\section*{Solution: carbothermic onset at low CO pressure}

\textbf{Premises.} A film of a model contact-metal monoxide MO reacts with carbon,
\begin{equation}
\mathrm{MO(s)+C(s)\rightleftharpoons M(s)+CO(g)},
\end{equation}
in flowing argon that holds the CO partial pressure at $p=$ 1000 Pa. The standard pressure is $p^\circ=$ 100000 Pa. The condensed phases are pure and their volumes are set to zero. The gas is ideal, so the argon pressure does not enter. The onset is the temperature at which the reaction Gibbs energy vanishes. Molar quantities are per mole of CO.

\textbf{(a) General statement.} For constant $\Delta H>0$ and $\Delta S$,
\begin{equation}
\Delta G=\Delta H-T\Delta S+RT\ln\frac{p}{p^\circ}.
\end{equation}
Setting $\Delta G=0$ gives
\begin{equation}
T(p)=\frac{\Delta H}{\Delta S-R\ln(p/p^\circ)},\qquad
\frac1{T(p)}=\frac{\Delta S}{\Delta H}-\frac{R}{\Delta H}\ln\frac{p}{p^\circ},
\end{equation}
provided that the first denominator is positive. Thus $1/T$ rises linearly with $-\ln(p/p^\circ)$, with slope $R/\Delta H$.

\textbf{(b) One-particle model.} The C and O of one reacting pair are treated as one classical particle with the mass $m$ of CO. In the solids it sits in its own cell, at distance $r\ge 0$ from the centre, with energy
\begin{equation}
U(r)=-\varepsilon+\kappa r^3 .
\end{equation}
In the gas $U=0$. The metal M contributes the same free energy on both sides, and internal motion gives the same factor $q(T)$ in both states. The assumed parameters are $\varepsilon=$ 1.6 eV and $\kappa=$ 200 eV/\AA$^3$.

With $\lambda=h/\sqrt{2\pi mk_BT}$, the cell partition function is
\begin{equation}
z=\frac{q}{\lambda^3}e^{\varepsilon/k_BT}\int_0^\infty 4\pi r^2e^{-\kappa r^3/k_BT}\,dr
=\frac{q}{\lambda^3}e^{\varepsilon/k_BT}\,\frac{4\pi k_BT}{3\kappa}.
\end{equation}
The chemical potentials are
\begin{equation}
\mu_{\rm cell}=-k_BT\ln z,\qquad
\mu_{\rm gas}=k_BT\ln\frac{p\lambda^3}{q\,k_BT}.
\end{equation}
In their difference $q$, $\lambda$ and the factor $k_BT$ inside the logarithm cancel:
\begin{equation}
\Delta\mu=\mu_{\rm gas}-\mu_{\rm cell}
=\varepsilon-k_BT\ln\frac{3\kappa}{4\pi p}.
\end{equation}

\textbf{(c) Comparison.} Multiplying by $N_A$ and separating $p^\circ$ reproduces $\Delta G$ of part (a), with
\begin{equation}
\Delta H=N_A\varepsilon,\qquad
\Delta S=R\ln\frac{3\kappa}{4\pi p^\circ}.
\end{equation}
Both are independent of temperature, so the model meets the premise of part (a) exactly. Its onset is
\begin{equation}
T(p)=\frac{\varepsilon}{k_B\ln[3\kappa/(4\pi p)]},\qquad p<\frac{3\kappa}{4\pi}.
\end{equation}
Since $\partial\Delta\mu/\partial T=-k_B\ln[3\kappa/(4\pi p)]<0$, reduction is favoured above $T(p)$.

How much does each further tenfold reduction of the CO pressure lower the onset? The plot shows $T(p)$ for fixed $\varepsilon=$ 1.6 eV and $\kappa=$ 200 eV/\AA$^3$, with the vertical line at the CO pressure of the argon flow, 1000 Pa. The onset falls throughout, but by less with each successive decade, and reduction is favoured in the region above the curve.

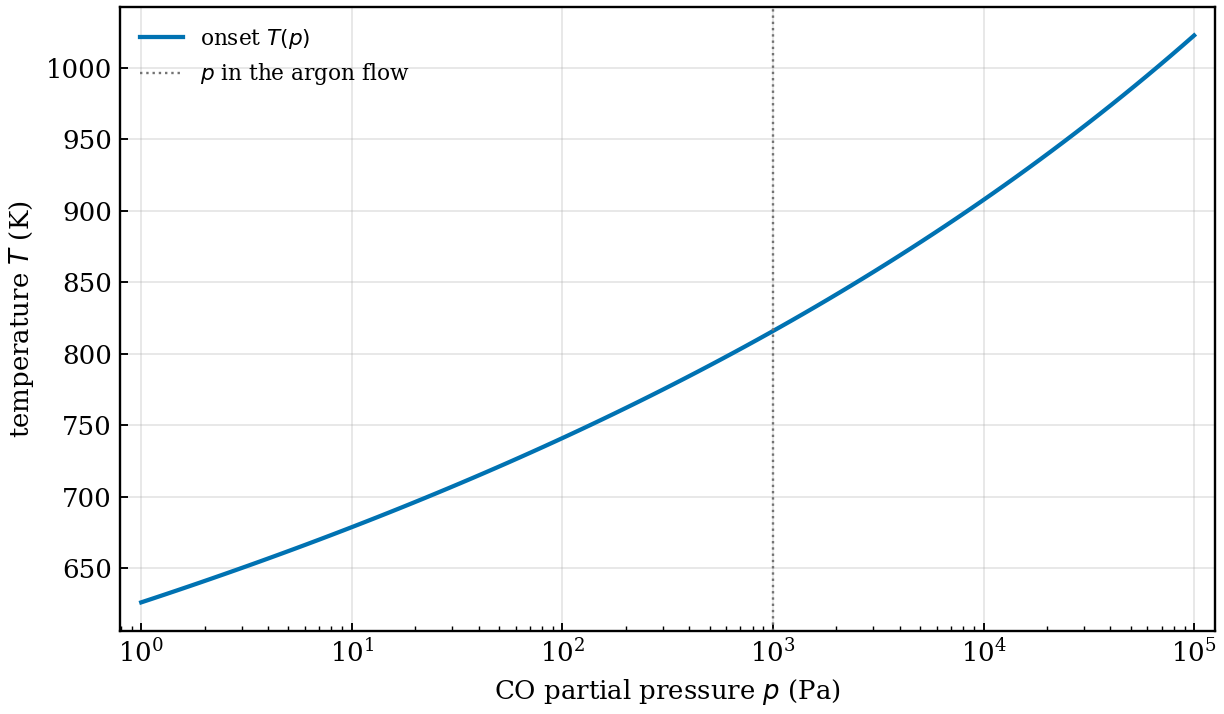

\textbf{(d) Numbers.} The model has $\Delta H=$ 154 kJ/mol and $\Delta S=$ 151 J/(mol\,K). The zeros of $\Delta\mu$ and the general formula give:

\begin{center}
\begin{tabular}{ccc}
$p$ (Pa) & $T$ from $\Delta\mu=0$ (K) & $T$ from part (a) (K)\\ \hline
100000 & 1023 & 1023\\
1000 & 815.9 & 815.9
\end{tabular}
\end{center}

\textbf{Answer.} Lowering the CO partial pressure from 100000 Pa to 1000 Pa lowers the model's onset by 207 K, to 815.9 K.